\textbf{Student.} The spinor character tables are said to predict fourfold levels at the $\Gamma$ point of fcc gold. The tables are pure algebra, so I see no room for an assumption.

\textbf{Lecturer.} Rebuild them and watch for the place where a Hamiltonian appears. Let $G$ be the rotation group $T$, $O$ or $I$, of order 12, 24 or 60. A rotation by $\theta$ about the unit vector $\mathbf n$ acts on spin $1/2$ as $\pm\exp(-i\theta\,\mathbf n\cdot\boldsymbol\sigma/2)$, and these matrices form the double group, of order $2|G|$. The irreps that represent the $2\pi$ rotation $\bar E$ by $+1$ are those of $G$, and their squared dimensions add to $|G|$. The spinor irreps represent it by $-1$ and take the remainder:
\begin{equation}
\sum_{\text{spinor}} d^2=|G|. \label{eq:sum}
\end{equation}
Each of the three groups contains half turns about two perpendicular axes. Their matrices anticommute in a spinor irrep, and taking determinants gives $(-1)^d=1$. So $d$ is even, which for $T$ leaves $2,2,2$.

\textbf{Student.} For $O$, six doublets would satisfy that sum too.

\textbf{Lecturer.} The characters decide. Take the plus sign above, with $0\le\theta\le\pi$; the other sign reverses each spinor character. Angular momentum $j$ has
\begin{equation}
\chi_j(\theta)=\frac{\sin[(2j+1)\theta/2]}{\sin(\theta/2)},
\end{equation}
and a character is irreducible when the mean of $|\chi|^2$ over $G$ is 1. Call $j=1/2$ $\Gamma_6$ and multiply it by the ordinary irreps $\mathsf A_2=(1,1,-1)$ and $\mathsf E=(2,-1,0)$, listed on $(E,C_3,C_4)$:
\begin{equation}
\begin{array}{l|ccc}
 & E & 8C_3 & 6C_4\\ \hline
\Gamma_6 & 2 & 1 & \sqrt2\\
\Gamma_7=\Gamma_6\times\mathsf A_2 & 2 & 1 & -\sqrt2\\
\Gamma_8=\Gamma_6\times\mathsf E & 4 & -1 & 0
\end{array}
\end{equation}
All three vanish on half turns. The means are $(4+8+12)/24=1$ for the doublets and $(16+8)/24=1$ for the quartet, so $2,2,4$ exhausts Eq.~\eqref{eq:sum}. For $I$, the same test on $E$, $12C_5$, $12C_5^2$, $20C_3$ and $15C_2$ shows $j=1/2$, $3/2$ and $5/2$ to be irreducible. The remainder $60-4-16-36=4$ is one more doublet, giving $2,2,4,6$.

\textbf{Student.} Still no Hamiltonian.

\textbf{Lecturer.} It enters when we choose $G$ and read $d$ as a degeneracy. We assume that the Hamiltonian at $\Gamma$, spin--orbit coupling included, commutes with every cubic rotation of space and spin together. Its eigenspaces then carry representations of the double group of $O$, and a $\Gamma_8$ level is fourfold. We shall use states even under inversion and omit the parity label. The assumption to drop is that the lattice is cubic.

\textbf{Student.} Thermal expansion won't do that. It stretches all three axes alike.

\textbf{Lecturer.} In a free crystal, yes. Take instead a thin (111) film bonded to a thick, isotropically expanding substrate, and cool it by $\Delta T$ from a stress-free state. With expansion coefficients $\alpha_{\rm Au}$ and $\alpha_{\rm s}$, the in-plane elastic strain is
\begin{equation}
\varepsilon_\parallel=(\alpha_{\rm Au}-\alpha_{\rm s})\,\Delta T .
\end{equation}
From now on $\mathbf n=(1,1,1)/\sqrt3$ is the film normal. Write the strain tensor as $\varepsilon_{ab}=\varepsilon_\parallel\delta_{ab}+3s\,n_an_b$. In cubic axes its diagonal entries are $\varepsilon_\parallel+s$ and its off-diagonal entries are $s$. With $K=C_{11}+2C_{12}$, linear elasticity gives diagonal stresses $K(\varepsilon_\parallel+s)$ and off-diagonal stresses $2C_{44}s$. The free surface carries no normal stress, so
\begin{equation}
K(\varepsilon_\parallel+s)+4C_{44}s=0,\qquad
s=-\frac{K\,\varepsilon_\parallel}{K+4C_{44}} . \label{eq:shear}
\end{equation}

\textbf{Student.} But a dimension is an integer. How can it acquire a small correction?

\textbf{Lecturer.} The group changes abruptly, and the small quantity is an energy. We treat the film's electrons as those of a uniformly strained bulk crystal, leaving the surface and the interface out of the Hamiltonian. For $s\ne0$ the surviving rotations of this crystal form $D_3$: the threefold rotations about $\mathbf n$ and three half turns $C_2'$ about axes in the film plane. No two of these axes are perpendicular, so our argument for even $d$ is lost. The doublet $\Gamma_6$ stays irreducible, since $(4+2)/6=1$, and Eq.~\eqref{eq:sum} becomes $6=4+1+1$.

In a one-dimensional spinor irrep, $C_3$ has character $-1$, because it is conjugate to its inverse and its cube is $\bar E$. A half turn has character $\pm i$, because its square is $\bar E$. On $(E,C_3,C_2')$ the quartet therefore decomposes as
\begin{equation}
(4,-1,0)=(2,1,0)+(1,-1,i)+(1,-1,-i).
\end{equation}

\textbf{Student.} Three levels, then.

\textbf{Lecturer.} We keep time-reversal symmetry, which maps $\Gamma$ to itself. By Kramers' theorem the two complex-conjugate singlets stay degenerate. The quartet can split into two doublets, while $\Gamma_6$ and $\Gamma_7$ cannot split.

\textbf{Student.} ``Can split'' is not a size, and the characters won't supply one.

\textbf{Lecturer.} For that we need a model. Keep the three Bloch states at $\Gamma$ built from the $d$ orbitals $yz$, $zx$, $xy$, and no others. They form $\mathsf T_2=(3,0,-1)$ on $(E,C_3,C_4)$, so with spin they give $(6,0,-\sqrt2)=\Gamma_7+\Gamma_8$.

Measure angular momenta in units of $\hbar$. The orbital operator $l_z=-i(x\partial_y-y\partial_x)$ sends $yz$ to $-i\,zx$, whereas it sends $x$ to $+iy$. With the cyclic counterparts, this shows that $\mathbf l$ projected on our states is $-\mathbf L$, where $(L_c)_{ab}=-i\epsilon_{cab}$ are the matrices of angular momentum 1. The spin--orbit term is thus $-\zeta\,\mathbf L\cdot\mathbf S$, with $\zeta>0$ taken independent of strain. The quartet $\Gamma_8$ has effective $j=3/2$ and energy $-\zeta/2$; the doublet $\Gamma_7$ has effective $j=1/2$ and energy $\zeta$.

Let the strain add a spin-independent potential $V$, linear in $\varepsilon_{ab}$. It is a real symmetric matrix, and the symmetric square of $\mathsf T_2$ is $\mathsf A_1+\mathsf E+\mathsf T_2$, so there are three coupling constants. The $\mathsf A_1$ part shifts all states equally and is absorbed in the energy zero. The $\mathsf E$ part vanishes because the diagonal strains are equal. What remains is $V_{yz,zx}=D\varepsilon_{xy}$ and its cyclic counterparts, with one deformation potential $D$. Since $(L_n^2)_{ab}=\delta_{ab}-n_an_b$ for $L_n=\mathbf n\cdot\mathbf L$,
\begin{equation}
H=-\zeta\,\mathbf L\cdot\mathbf S+\delta\left(L_n^2-\tfrac23\right),\qquad \delta=-3Ds .
\end{equation}

\textbf{Student.} That also couples $\Gamma_8$ to $\Gamma_7$. Why should I trust first order?

\textbf{Lecturer.} We can diagonalise it and see. The projection $m$ of $\mathbf L+\mathbf S$ on $\mathbf n$ is conserved. The states $m=\pm3/2$ have $L_n^2=1$ and energy $-\zeta/2+\delta/3$. For $m=1/2$, in terms of $|L_n,S_n\rangle$, the $\Gamma_8$ state is $\sqrt{2/3}\,|0,\uparrow\rangle+\sqrt{1/3}\,|1,\downarrow\rangle$ and the $\Gamma_7$ state is $-\sqrt{1/3}\,|0,\uparrow\rangle+\sqrt{2/3}\,|1,\downarrow\rangle$. In this basis
\begin{equation}
H_{1/2}=\begin{pmatrix}-\zeta/2-\delta/3 & \sqrt2\,\delta/3\\ \sqrt2\,\delta/3 & \zeta\end{pmatrix},
\end{equation}
and $m=-1/2$ has the same eigenvalues. Subtracting the lower one from the $m=\pm3/2$ energy gives the splitting of the quartet,
\begin{equation}
\Delta=\frac{\delta}{2}-\frac{3\zeta}{4}+\frac12\sqrt{\frac{9\zeta^2}{4}+\zeta\delta+\delta^2}
=\frac{2\delta}{3}+\frac{4\delta^2}{27\zeta}+\dots,
\end{equation}
where the expansion is for $|\delta|\ll\zeta$. With Eq.~\eqref{eq:shear}, the first correction to the fourfold degeneracy is
\begin{equation}
\Delta_1=-2Ds=\frac{2D\,(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}}\,(\alpha_{\rm Au}-\alpha_{\rm s})\,\Delta T .
\end{equation}
It is independent of $\zeta$, and the next term is smaller by the factor $2\delta/(9\zeta)$. To leading order, the weight of $\Gamma_7$ in the $m=\pm1/2$ doublet of the quartet is the squared ratio of the off-diagonal element to the gap $3\zeta/2$, namely $w=8\delta^2/(81\zeta^2)$.

The quartet opens linearly into two Kramers doublets on either side of $\delta=0$, while $\Gamma_7$ stays a single doublet, as the plot of the exact energies against $\delta$ shows, both in units of $\zeta$. The $m=\pm3/2$ level is a straight line and is the upper of the two for $\delta>0$. The $m=\pm1/2$ level of the quartet follows its first-order line for $|\delta|\ll\zeta$ and bends below it at larger strain, where the coupling to $\Gamma_7$ pushes the two $m=\pm1/2$ doublets apart.

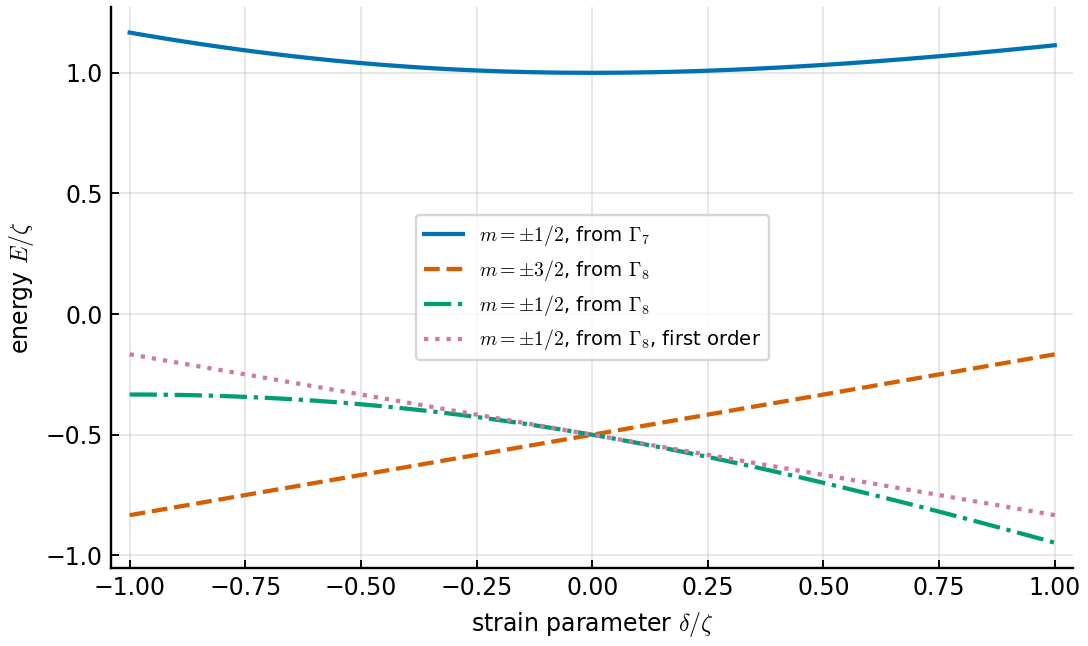

\textbf{Student.} Then give me numbers for gold.

\textbf{Lecturer.} The compiled room-temperature values listed by Blaschke are $C_{11}$ = 192.44 GPa, $C_{12}$ = 162.98 GPa and $C_{44}$ = 42 GPa. Kaye and Laby list $\alpha_{\rm Au}$ = 14.2 ppm/K at 293 K. Cool the film by 50 K to that temperature, holding these constants fixed and taking the response to be elastic. For the substrate assume $\alpha_{\rm s}$ = 3 ppm/K. Then $\varepsilon_\parallel$ = 0.0560\,\% and $s$ = −0.0423\,\%.

For the electrons assume $\zeta$ = 0.6 eV and $D$ = 3 eV, so the energies that follow belong to the model and are not measured properties of gold. We get $\delta$ = 3.81 meV and $\Delta_1$ = 2.54 meV, with the $m=\pm3/2$ doublet on top. The second-order term adds 0.141\,\% of $\Delta_1$.

\textbf{Student.} So is the label $\Gamma_8$ wrong for this film?

\textbf{Lecturer.} The fourfold degeneracy is lost at first order in the strain, but the admixed weight is of second order. In the model the splitting is 0.282\,\% of the 0.90 eV gap to $\Gamma_7$, and $w$ is 3.98 parts per million. The four states still span the cubic $\Gamma_8$ space up to that weight, and they form two Kramers doublets whose separation grows by 0.0508 meV per kelvin of cooling.